Electric field amplification at a silicon scallop cusp

Student: A scalloped via wall has silicon ridges pointing into the polymer liner. You claim that the field at a ridge grows as

E_tip ∝ E₀ (w/r)^n, n = 2·A/(π + 2·A).

What do the symbols mean?

Lecturer: Cut the wall along the via axis. Each face of the ridge has a tangent at angle A to the axis, with 0 < A < π/2. The silicon wedge therefore has angle π − 2·A, and the liner occupies the remaining angle π + 2·A. The tip has radius of curvature r. The scallop pitch is p, the distance from ridge to metal is t, and w is the smaller of p and t. The claim concerns r/w → 0 at fixed A.

For p ≪ t, E₀ is the uniform field between the ripples and the metal. For t ≪ p, E₀ = V/t, with V the voltage across the liner.

Student: And the physics?

Lecturer: Five premises serve both derivations.

1. The accumulated silicon surface is an equipotential.
2. The polymer has uniform permittivity and no space charge, so its potential φ obeys Laplace's equation.
3. The via radius is taken as infinite compared with p and t, so the problem is planar.
4. The faces are straight near the ridge.
5. The rounded silicon surface is an equipotential of the sharp-ridge problem, close to the sharp surface.

Student: The fifth looks like a trick. You solve for a sharp ridge and then call another surface silicon.

Lecturer: It is an exact replacement. If a conductor fills the region up to an equipotential, the potential outside still satisfies Laplace's equation and is constant on the new surface. By uniqueness it is the solution for the rounded conductor. The premise selects a tip shape, and we must compute its radius.

I set φ = 0 on the sharp silicon and choose the sign of φ so that it is positive in the liner. Reversing that sign leaves |E| unchanged.

FIRST DERIVATION: SEPARATION OF VARIABLES

Student: Start at the sharp ridge, then.

Lecturer: Use polar coordinates (ρ, θ) centred on it. The faces are θ = 0 and θ = β, where β = π + 2·A. Put m = π/β and define the sine coefficients

f_j(ρ) = (2/β) ∫₀^β φ sin(jmθ) dθ, j = 1, 2, 3, …

Multiply Laplace's equation by sin(jmθ) and integrate over θ. Two integrations by parts, with φ = 0 on both faces, give

f_j″ + f_j′/ρ − (jm)² f_j/ρ² = 0.

The solutions are ρ^(jm) and ρ^(−jm). The potential is bounded at the ridge, which removes the second. Hence

φ = Σ c_j ρ^(jm) sin(jmθ).

Student: The first term dominates near the ridge if c₁ is nonzero. What if it vanishes?

Lecturer: It cannot. By the maximum principle φ > 0 inside the liner, and sin(mθ) > 0 for 0 < θ < β. The integral for f₁ is therefore positive, so c₁ > 0. As ρ → 0,

φ → c₁ ρ^m sin(mθ), |E| → m c₁ ρ^(m−1).

The exponent follows from the angle:

1 − m = 1 − π/(π + 2·A) = 2·A/(π + 2·A) = n.

Student: That gives a power of ρ. Where does w enter?

Lecturer: Through c₁. The sharp problem is linear in E₀. For p ≪ t, with the scallop shape fixed, its one length is p, because the metal enters through the uniform field E₀. For t ≪ p, the local problem is a wedge facing a plane, and its one length is t. In both limits that length is w. Since c₁ρ^m is a voltage, dimensions require

c₁ = k E₀ w^(1−m) = k E₀ w^n,

where k > 0 is a pure number set by the angle and the outer shape.

Student: And if pitch and thickness are comparable?

Lecturer: Take E₀ = V/t. Then k also depends on t/p. At fixed t/p it is still a positive constant as r → 0, so the exponent is unchanged.

Student: You still owe me the radius of the tip.

Lecturer: Let the chosen equipotential cross the bisector at distance ρ₀ from the sharp ridge. With ψ = θ − β/2, its leading form is

ρ(ψ) = ρ₀ [cos(mψ)]^(−1/m).

At ψ = 0 we have ρ = ρ₀, ρ′ = 0 and ρ″ = mρ₀. The curvature of a polar curve is

κ = (ρ² + 2ρ′² − ρρ″)/(ρ² + ρ′²)^(3/2).

At the tip this becomes κ = (1 − m)/ρ₀ = n/ρ₀, so ρ₀ = n r.

Student: So the distance that enters the field is smaller than the radius of curvature.

Lecturer: Yes, because n < 1. Insert ρ₀ in the field:

E_tip = m c₁ (n r)^(−n) = m k n^(−n) E₀ (w/r)^n.

The later terms change the field strength and the curvature at the tip by a relative amount of at most order (ρ₀/w)^m. This amount vanishes as r/w → 0, which completes the first derivation.

SECOND DERIVATION: CONFORMAL MAPS OF THE LINER

Student: The number k bothers me. You proved that it is positive and never computed it.

Lecturer: The second derivation starts afresh and computes the full prefactor for two definite outer shapes. Let z = x + iy, with x along the via axis and y pointing from silicon into the liner. Put a = 2·A/π.

Case p ≪ t. Take straight facets that alternate between slopes +A and −A, with ridges spaced by p. Map the upper half of an s-plane, s = u + iv, by

dz/ds = e^(−iA) [tan(πs/p)]^a.

Student: Show me that this is the wall.

Lecturer: On v = 0 with 0 < u < p/2, the tangent is positive and dz/ds has argument −A. That facet falls away from the ridge at u = 0. For −p/2 < u < 0, the tangent is negative and its argument, continued through the upper half-plane, is π. Then dz/ds has argument πa − A = +A, which is the rising facet. As v → ∞, tan(πs/p) → i, so dz/ds → e^(−iA) e^(iπa/2) = 1. The map therefore keeps the period p and the far field.

Student: Could the image overlap itself?

Lecturer: In the upper half-plane the argument of the tangent lies between 0 and π, so that of dz/ds lies between −A and A. Its real part is positive. On a convex domain this makes the map one-to-one, by the Noshiro–Warschawski theorem.

The potential is φ = E₀v: it vanishes on the facets and has the required far field. Hence

|E| = E₀/|dz/ds|.

Let the rounded silicon surface be v = h, and put η = πh/p. Since

|tan(πs/p)|² = [sin²(πu/p) + sinh²(πv/p)]/[cos²(πu/p) + sinh²(πv/p)],

the smallest value for v ≥ h is tanh²η, reached at u = 0, v = h. The tip therefore carries the largest field in the liner:

E_tip = E₀ (tanh η)^(−a).

Student: Now the radius, without borrowing the polar curve.

Lecturer: The direction of the surface is the argument of dz/ds. Differentiate its logarithm:

d ln(dz/ds)/ds = (2πa/p)/sin(2πs/p).

At s = ih this equals −i(2πa/p)/sinh(2η). The imaginary part is the turning rate per unit u, and arc length grows as |dz/ds| = (tanh η)^a per unit u. The curvature is the ratio of the two magnitudes. With 2πa = 4·A,

r = p sinh(2η) (tanh η)^a/(4·A).

This pair of formulas for E_tip and r is exact for the chosen surface. As η → 0,

r → p η^(1+a)/(2·A), E_tip → E₀ η^(−a).

Eliminate η and use a/(1+a) = 2·A/(π + 2·A) = n:

E_tip → E₀ [p/(2·A·r)]^n, with A in radians.

Student: That settles w = p. The other limit needs the metal close to the ridge.

Lecturer: Case t ≪ p. One ridge with straight faces now points at a flat metal plane. Map the strip 0 < v < 1 by

dz/ds = L e^(−iA) [sinh(πs/2)]^a,

where s is now dimensionless and L is a length. On v = 0 the arguments are −A for u > 0 and +A for u < 0, as before. On v = 1, sinh(πs/2) = i cosh(πu/2), so dz/ds is real and positive, and that edge is the flat metal. In the strip sinh(πs/2) has positive imaginary part, so the one-to-one argument holds again.

The potential is φ = Vv. The distance from sharp ridge to metal is

t = L J, J = ∫₀¹ [sin(πv/2)]^a dv.

Take the silicon surface as v = h and put χ = πh/2. The tip field is V/[L (sin χ)^a]. The logarithmic derivative of dz/ds is A coth(πs/2), which at s = ih equals −iA cot χ. Hence

r = L tan χ (sin χ)^a/A.

Student: But moving the silicon surface to v = h changes both voltage and gap.

Lecturer: The voltage becomes V(1 − h), and the gap becomes L times the same integral taken from h to 1. Both changes vanish as h → 0. In that limit r → L χ^(1+a)/A, and with E₀ = V/t and L = t/J,

E_tip → J^(1−n) E₀ [t/(A r)]^n.

Both cases have the form of a constant times E₀(w/r)^n, with w = p in the first and w = t in the second. This completes the second derivation.

Student: Do the derivations agree on the prefactor, or just on the exponent?

Lecturer: Compare them for the periodic facets. Near s = 0 the first map integrates to |z| = (π/p)^a |s|^(1+a)/(1+a). On the bisector φ = E₀|s|, which gives

k = (1+a)^m π^(−n).

Insert this in the first result, with m = 1/(1+a) and n = a/(1+a). The factor m k n^(−n) reduces to (πa)^(−n) = (2·A)^(−n), the prefactor of the second derivation.

NUMBERS FOR A POLYMER LINER

Student: Try a liner of 1000 nm, a cusp with A = 60° and a tip radius of 20 nm.

Lecturer: The silicon wedge has angle 60° and the exponent is n = 0.400. We also need a pitch, so I assume a model wall with p = 500 nm. The pitch is the smaller length, so w = p.

Student: The liner is then just 2 pitches thick. Is E₀ well defined?

Lecturer: Check it with the map. Let the metal be the equipotential that lies at height t above the rounded tip. Along the bisector |dz/ds| < 1, so heights grow more slowly than v, and this metal surface has v > t. There |E|/E₀ exceeds 1 by at most [coth(πt/p)]^a − 1, which is 4.6 × 10⁻⁶. The field at the metal defines E₀ to that accuracy.

For the model wall:

- The scaling factor (w/r)^n is 3.62.
- The limiting formula with its prefactor gives E_tip/E₀ = 2.70.
- The exact pair, solved for η at this radius, gives E_tip/E₀ = 2.75.

The limiting formula lies below the exact value by 2.0 %.

E_tip/E₀ is plotted against the tip radius r for the model wall, with A = 60° and p = 500 nm held fixed. On the logarithmic axes the limiting formula is a straight line of slope −n, and the exact curve joins it at small r. As the tip becomes blunter the line drops further below the exact curve and finally falls below 1, while the exact ratio stays above 1.

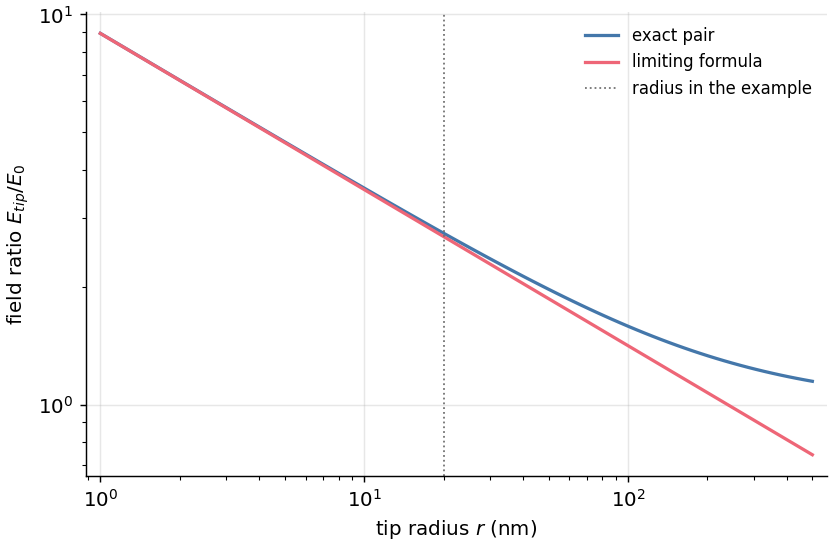

Student: What if the scallops are much longer than the liner is thick?

Lecturer: Then w = t. The scaling factor becomes 4.78, and the limiting formula for a single ridge facing flat metal gives E_tip/E₀ = 3.83.

Student: So if I halve the tip radius, I double the field?

Lecturer: No. In the limiting law the field is multiplied by 2^n, which is 1.32 here. Doubling the field requires the radius to fall by a factor 2^(1/n), which is 5.66.

Student: And the polymer's permittivity?

Lecturer: It cancels. With a uniform permittivity and fixed potentials on both conductors, it appears neither in Laplace's equation nor in the boundary values. The ratio E_tip/E₀ depends on geometry alone.

WHAT EACH ROUTE ASSUMES

Student: Separate the assumptions for me.

Lecturer: Both routes use the five premises stated at the start, including the same family of rounded tips. Their further assumptions differ.

Separation of variables assumes:

- straight faces in some neighbourhood of the ridge, with extent proportional to w;
- an outer shape that stays fixed while r/w → 0;
- a bounded potential at the sharp ridge.

It leaves the rest of the scallop free, and for that reason leaves k undetermined.

Conformal mapping assumes:

- for p ≪ t, a periodic wall of straight facets with a uniform far field;
- for t ≪ p, one ridge with unbounded straight faces opposite a flat metal plane.

It fixes the whole outer shape, and for that reason yields the prefactors (2·A)^(−n) and J^(1−n) A^(−n).

Student: Then the exponent belongs to the angle, and the prefactor belongs to the shape.

Lecturer: Yes. Under the shared premises,

E_tip ∝ E₀ (w/r)^[2·A/(π + 2·A)], w = min(p, t), r ≪ w.

The exponent tends to 0 as A → 0, where the two faces at the ridge become one straight line, and to 1/2 as A → π/2, where the silicon wedge closes to a thin blade.